# Where does the mass-polarisation term come from, and why does it move singlet and triplet in opposite directions?

For hydrogen, a finite nuclear mass $M$ is handled by replacing the electron mass $m$ with the reduced mass $\mu$. For an atom with several electrons there is supposed to be a further term, $\frac1M\sum_{i<j}\mathbf p_i\cdot\mathbf p_j$, although the Hamiltonian I start from has no coupling between momenta. How does it arise, and what does it do to the levels?

In particular, how can its mean value be nonzero in a $1s2p$ state, where each electron has zero mean momentum? And why does the sign depend on the total spin when the operator contains no spin? I would like to see every step, with numbers for $^6\mathrm{Li}^+$ and $^7\mathrm{Li}^+$.

---

## Answer

The term is part of the kinetic energy of the nucleus. In the centre-of-mass frame the nucleus carries minus the sum of the electron momenta, and the square of that sum contains cross terms. Spin enters because, for two electrons, it fixes the exchange symmetry of the spatial wave function. In a state built from one $1s$ and one $2p$ orbital, that symmetry in turn fixes the sign of the correlation between the momenta.

### 1. Premises

Take a point nucleus of mass $M$ and charge $Ze$ at $\mathbf R_0$, and $N$ electrons of mass $m$ and charge $-e$ at $\mathbf R_1,\dots,\mathbf R_N$. The motion is nonrelativistic, the forces are Coulomb forces, and there are no external fields or spin-dependent interactions. With $\mathbf P_k=-i\hbar\nabla_{\mathbf R_k}$ and in SI units,

$$H=\frac{\mathbf P_0^2}{2M}+\sum_{i=1}^N\frac{\mathbf P_i^2}{2m}+V,$$

$$V=\frac{e^2}{4\pi\varepsilon_0}\left(-\sum_i\frac{Z}{|\mathbf R_i-\mathbf R_0|}+\sum_{i<j}\frac1{|\mathbf R_i-\mathbf R_j|}\right).$$

The indices $i,j$ run over the electrons. The full wave function, including spin, is antisymmetric under exchange of any two electrons.

### 2. Separating the centre of mass

Let $M_t=M+Nm$ be the total mass. Introduce the centre of mass and the positions of the electrons relative to the nucleus:

$$\mathbf R=\frac{M\mathbf R_0+m\sum_i\mathbf R_i}{M_t},\qquad \mathbf r_i=\mathbf R_i-\mathbf R_0 .$$

This change can be made in two stages. First replace each $\mathbf R_i$ by $\mathbf r_i$ at fixed $\mathbf R_0$, then replace $\mathbf R_0$ by $\mathbf R=\mathbf R_0+(m/M_t)\sum_i\mathbf r_i$ at fixed $\mathbf r_i$. Each stage has a triangular matrix with ones on the diagonal, so the Jacobian is 1. Hence $|\Psi|^2$ is the probability density in the new coordinates as well, with no extra weight.

Define $\mathbf P=-i\hbar\nabla_{\mathbf R}$ and $\mathbf p_i=-i\hbar\nabla_{\mathbf r_i}$. Moving electron $i$ changes $\mathbf R$ and $\mathbf r_i$, whereas moving the nucleus changes $\mathbf R$ and every one of the $\mathbf r_i$. The chain rule therefore gives

$$\mathbf P_i=\frac{m}{M_t}\mathbf P+\mathbf p_i,\qquad \mathbf P_0=\frac{M}{M_t}\mathbf P-\sum_i\mathbf p_i . \tag{1}$$

Adding these shows that $\mathbf P$ is the total momentum. All the momenta commute with one another, so they can be squared like ordinary vectors:

$$\frac{\mathbf P_0^2}{2M}=\frac{M\,\mathbf P^2}{2M_t^2}-\frac{\mathbf P\cdot\sum_i\mathbf p_i}{M_t}+\frac{\left(\sum_i\mathbf p_i\right)^2}{2M},$$

$$\sum_i\frac{\mathbf P_i^2}{2m}=\frac{Nm\,\mathbf P^2}{2M_t^2}+\frac{\mathbf P\cdot\sum_i\mathbf p_i}{M_t}+\sum_i\frac{\mathbf p_i^2}{2m}.$$

In the sum the mixed terms cancel, and the $\mathbf P^2$ terms combine to $\mathbf P^2/2M_t$. The potential does not contain $\mathbf R$, because $\mathbf R_i-\mathbf R_j=\mathbf r_i-\mathbf r_j$. Thus $H=\mathbf P^2/2M_t+H_{\rm int}$, with

$$H_{\rm int}=\sum_i\frac{\mathbf p_i^2}{2m}+\frac{\left(\sum_i\mathbf p_i\right)^2}{2M}+V. \tag{2}$$

By (1), the middle term is the kinetic energy of the nucleus when $\mathbf P=0$. Expand it using

$$\Big(\sum_i\mathbf p_i\Big)^2=\sum_i\mathbf p_i^2+2\sum_{i<j}\mathbf p_i\cdot\mathbf p_j ,$$

and absorb the squares into the first term by defining $1/\mu=1/m+1/M$. The result is

$$\boxed{H_{\rm int}=\sum_i\frac{\mathbf p_i^2}{2\mu}+\frac1M\sum_{i<j}\mathbf p_i\cdot\mathbf p_j+V.} \tag{3}$$

The second sum is the **mass-polarisation term**. For one electron there are no pairs, so the reduced mass accounts for the whole effect of the nuclear motion.

The Schrödinger equation now has product solutions $\Psi=\chi(\mathbf R)\,\psi(\mathbf r_1,\dots,\mathbf r_N)$, where $\chi$ describes a free particle of mass $M_t$. The levels of the atom are the eigenvalues of $H_{\rm int}$. Exchanging two electrons leaves $\mathbf R$ unchanged and swaps their $\mathbf r_i$, so the antisymmetry requirement passes to the internal state.

### 3. The reduced mass rescales the levels

Let $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$ be the Bohr radius and $E_h=\hbar^2/(ma_0^2)$ the Hartree energy, both defined with the electron mass. Introduce dimensionless positions and momenta by

$$\mathbf r_i=a_\mu\boldsymbol\rho_i,\qquad \mathbf p_i=\frac{\hbar}{a_\mu}\mathbf q_i,\qquad a_\mu=\frac m\mu a_0,$$

so that $\mathbf q_i=-i\nabla_{\boldsymbol\rho_i}$. Every term of $V$ is proportional to an inverse length. The kinetic, potential and mass-polarisation terms of (3) therefore acquire the respective prefactors

$$\frac{\hbar^2}{\mu a_\mu^2}=\frac\mu mE_h,\qquad \frac{e^2}{4\pi\varepsilon_0a_\mu}=\frac\mu mE_h,\qquad \frac{\hbar^2}{Ma_\mu^2}=\frac\mu M\,\frac\mu mE_h .$$

Define $\lambda=\mu/M=m/(M+m)$, which gives $\mu/m=1-\lambda$. Then

$$H_{\rm int}=(1-\lambda)E_h\,(\mathcal H_0+\lambda K), \tag{4}$$

$$\mathcal H_0=\sum_i\left(\frac{\mathbf q_i^2}{2}-\frac Z{\rho_i}\right)+\sum_{i<j}\frac1{|\boldsymbol\rho_i-\boldsymbol\rho_j|},\qquad K=\sum_{i<j}\mathbf q_i\cdot\mathbf q_j .$$

No expansion in $m/M$ has been made so far. The operator $\mathcal H_0$ contains no masses and is the Hamiltonian for a fixed nucleus, in units of $E_h$. If it has an eigenvalue $w$, then (3) without the mass-polarisation term has the eigenvalue $(\mu/m)\,wE_h$. The reduced mass thus multiplies every level by the same factor $\mu/m$, with the electron repulsion fully included.

### 4. The specific shift

Now take $\lambda\ll1$, and let $w$ be an isolated bound level consisting of a single term with orbital angular momentum $L$ and spin $S$. The operator $K$ is symmetric in the electrons, invariant under a common rotation of their positions, and independent of spin. By Schur's lemma it acts within the term as a multiple of the identity. First-order perturbation theory can therefore use any normalised state $\psi$ of the term:

$$\kappa=\langle\psi|K|\psi\rangle .$$

The eigenvalue of $\mathcal H_0+\lambda K$ is $w+\lambda\kappa+O(\lambda^2)$. Multiplying by the prefactor in (4) gives

$$\frac{E}{E_h}=w-\lambda w+\lambda\kappa+O(\lambda^2). \tag{5}$$

The contribution $-\lambda wE_h$ is the **normal mass shift**, and $\lambda\kappa E_h$ is the **specific mass shift**. For two electrons, restoring the units shows that the latter equals $\langle\mathbf p_1\cdot\mathbf p_2\rangle/M$ to this order.

The virial theorem for a Coulomb bound state gives $-w=\langle\sum_i\mathbf q_i^2\rangle/2$. The two shifts therefore add up to $\lambda E_h\langle(\sum_i\mathbf q_i)^2\rangle/2$, which to first order is the mean recoil energy in (2). Their sum cannot be negative, although $\kappa$ can.

### 5. Why the sign depends on the spin

Specialise to two electrons, and adopt as a further premise that $\psi$ is built from two orthonormal orbitals $u$ and $v$ of definite parity, the same pair for singlet and triplet. The singlet spin function is antisymmetric and the triplet spin functions are symmetric. Overall antisymmetry then requires

$$\psi_\pm=\frac{u(1)v(2)\pm v(1)u(2)}{\sqrt2},$$

with the upper sign for the singlet and the lower sign for the triplet.

Write $\mathbf q_{uv}=\langle u|\mathbf q|v\rangle$. Each factor in $K=\mathbf q_1\cdot\mathbf q_2$ acts on one electron, so its matrix element between any two products factorises:

$$\langle u(1)v(2)|K|u'(1)v'(2)\rangle=\mathbf q_{uu'}\cdot\mathbf q_{vv'} . \tag{6}$$

The expectation value in $\psi_\pm$ has two equal direct terms and two equal exchange terms, each with weight $1/2$. Hence

$$\kappa_\pm=\mathbf q_{uu}\cdot\mathbf q_{vv}\pm\mathbf q_{uv}\cdot\mathbf q_{vu}.$$

Momentum is odd under inversion, so its matrix element between orbitals of equal parity vanishes. In particular $\mathbf q_{uu}=\mathbf q_{vv}=0$, which removes the direct term. Momentum is also Hermitian, so $\mathbf q_{uv}=\mathbf q_{vu}^*$, and what remains is

$$\boxed{\kappa_\pm=\pm\,|\mathbf q_{vu}|^2.} \tag{7}$$

Three consequences follow.

- **Uncorrelated S states have no specific shift.** For a product such as $1s^2$, (6) gives $\kappa=\mathbf q_{uu}\cdot\mathbf q_{uu}=0$. More generally, an S term of a single two-electron configuration needs two equal orbital angular momenta. All its orbitals then have the same parity, and every factor in (6) vanishes.
- **An $s$ electron needs a $p$ partner.** The gradient of a spherical orbital $u$ is $u'(\rho)\,\hat{\boldsymbol\rho}$, whose components have angular momentum $l=1$. By orthogonality of the spherical harmonics, $\mathbf q_{vu}$ vanishes if $v$ has any other $l$.
- **If $\mathbf q_{vu}\neq0$, as for the $1s2p$ orbitals of section 6, the singlet rises and the triplet falls by the same amount.** Each electron has zero mean momentum, so $\kappa$ is the covariance of the two momenta, summed over components. It is positive in the singlet, where the momenta tend to add and the nucleus recoils more. It is negative in the triplet, where they tend to cancel.

### 6. The matrix element for $1s2p$

As a model, take hydrogenic orbitals with assumed effective charges $Z_s$ and $Z_p$. By section 4 one magnetic substate suffices, so choose the $p$ orbital along the $z$ axis:

$$u=\sqrt{\frac{Z_s^3}{\pi}}\;e^{-Z_s\rho},\qquad v=\sqrt{\frac{Z_p^5}{32\pi}}\;\rho\cos\theta\;e^{-Z_p\rho/2}.$$

Both are normalised, and their opposite parities make them orthogonal for any choice of the charges. The components of $\mathbf q_{vu}$ perpendicular to the axis vanish on integration over the azimuth. The component along the axis is $-iD$, where $D=\int v\,\partial_zu\,d^3\rho$. Since $\partial_zu=-Z_s\cos\theta\;u$,

$$D=-\frac{(Z_sZ_p)^{5/2}}{4\sqrt2\,\pi}\int\cos^2\theta\,d\Omega\int_0^\infty\rho^3e^{-(Z_s+Z_p/2)\rho}\,d\rho .$$

The angular integral is $4\pi/3$ and the radial integral is $6/(Z_s+Z_p/2)^4$, so

$$D=-\frac{\sqrt2\,(Z_sZ_p)^{5/2}}{(Z_s+Z_p/2)^4}.$$

Equation (7) gives $\kappa_\pm=\pm D^2$. Inserting this into (5) yields the Hughes–Eckart shift,

$$\boxed{\Delta E_{\rm spec}=\pm\frac{m}{M+m}\,\frac{2\,(Z_sZ_p)^5}{(Z_s+Z_p/2)^8}\,E_h,} \tag{8}$$

with $+$ for $^1P$ and $-$ for $^3P$. Equations (3) and (4) rest on the premises of section 1 alone. Equation (8) uses, in addition, first order in $\lambda$ and a common pair of hydrogenic orbitals for the two terms.

### 7. Numbers for $^6\mathrm{Li}^+$ and $^7\mathrm{Li}^+$

The nuclear charge number is $Z$ = 3. Assume that the inner electron is unscreened, $Z_s$ = 3, and that it screens one unit of charge from the outer electron, $Z_p$ = 2. Assume also that $w$ is, for both terms, the sum of the hydrogenic orbital energies:

$$w=-\frac{Z_s^2}{2}-\frac{Z_p^2}{8}.$$

The shifts below are those of this screened model, which has $w$ = −5 and $D^2$ = 0.2373.

Measure each level from the ionisation limit, the ground state of $\mathrm{Li}^{2+}$ plus a free electron at rest. By (4) with $N=1$, that limit lies at $-(1-\lambda)Z^2E_h/2$. Subtracting (5) from it gives the ionisation energy to first order in $\lambda$:

$$I_\pm=\left[B-\lambda B\mp\lambda D^2\right]E_h,\qquad B=-\frac{Z^2}{2}-w .$$

Because $Z_s=Z$, the constant reduces to $B=Z_p^2/8$, which is 0.500.

Take the neutral-atom masses as given, 6.015123 amu and 7.016003 amu, and subtract three electron masses to obtain $M$. With energies divided by Planck's constant $h$, the two corrections are:

| | $^6\mathrm{Li}^+$ | $^7\mathrm{Li}^+$ |
|---|---|---|
| $\lambda$ | 9.122 × 10⁻⁵ | 7.820 × 10⁻⁵ |
| Normal, $\lambda BE_h/h$ (GHz) | 300.1 | 257.3 |
| Specific, $\lambda D^2E_h/h$ (GHz) | 142.4 | 122.1 |

Define the isotope shift as the value for mass number 7 minus that for mass number 6. The mass-independent part $BE_h$ cancels, leaving

$$I_\pm^{(7)}-I_\pm^{(6)}=(\lambda_6-\lambda_7)\,(B\pm D^2)\,E_h .$$

| Term | Normal part (GHz) | Specific part (GHz) | Isotope shift of $I/h$ (GHz) |
|---|---|---|---|
| $1s2p\;{}^1P$ | +42.8 | +20.3 | +63.1 |
| $1s2p\;{}^3P$ | +42.8 | −20.3 | +22.5 |

In the model both terms are more tightly bound in the heavier isotope, and the reduced mass alone would shift them equally. Mass polarisation makes the isotope shift of the singlet 2.8 times that of the triplet. Its contribution to the singlet–triplet separation, $2\lambda D^2E_h/h$, is smaller in $^7\mathrm{Li}^+$ than in $^6\mathrm{Li}^+$ by 40.6 GHz.

The plot below shows how the model's isotope shifts $(\lambda_6-\lambda_7)(B\pm D^2)E_h/h$ depend on the effective charge $Z_p$ at fixed $Z_s=Z$ = 3, with the value used in the tables, $Z_p$ = 2, marked. Mass polarisation puts the singlet above the normal part and the triplet below it by the same amount. The sizes depend strongly on the assumed screening, but over the whole range shown both shifts are positive and that of the singlet is the larger.

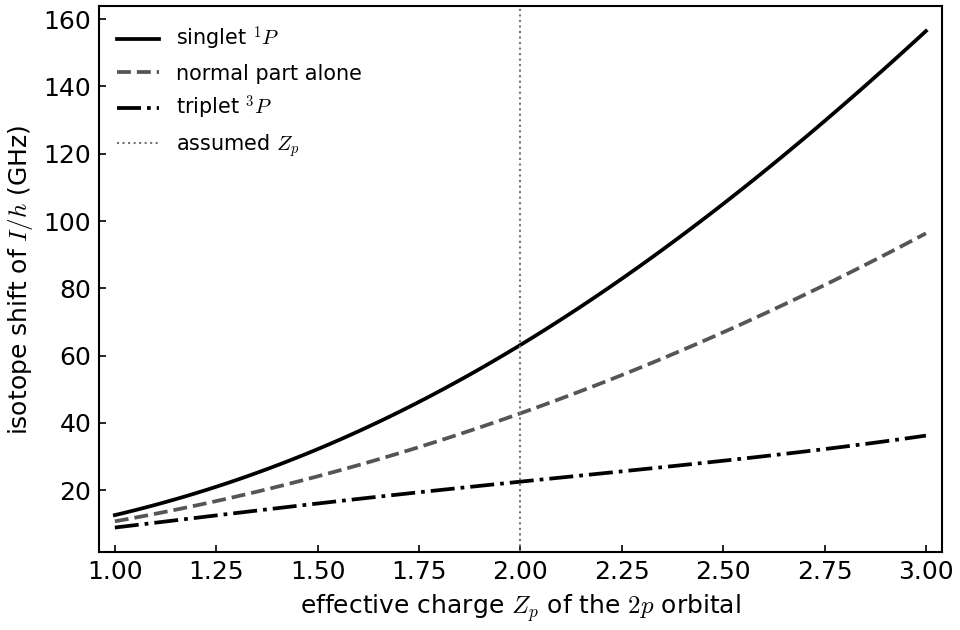

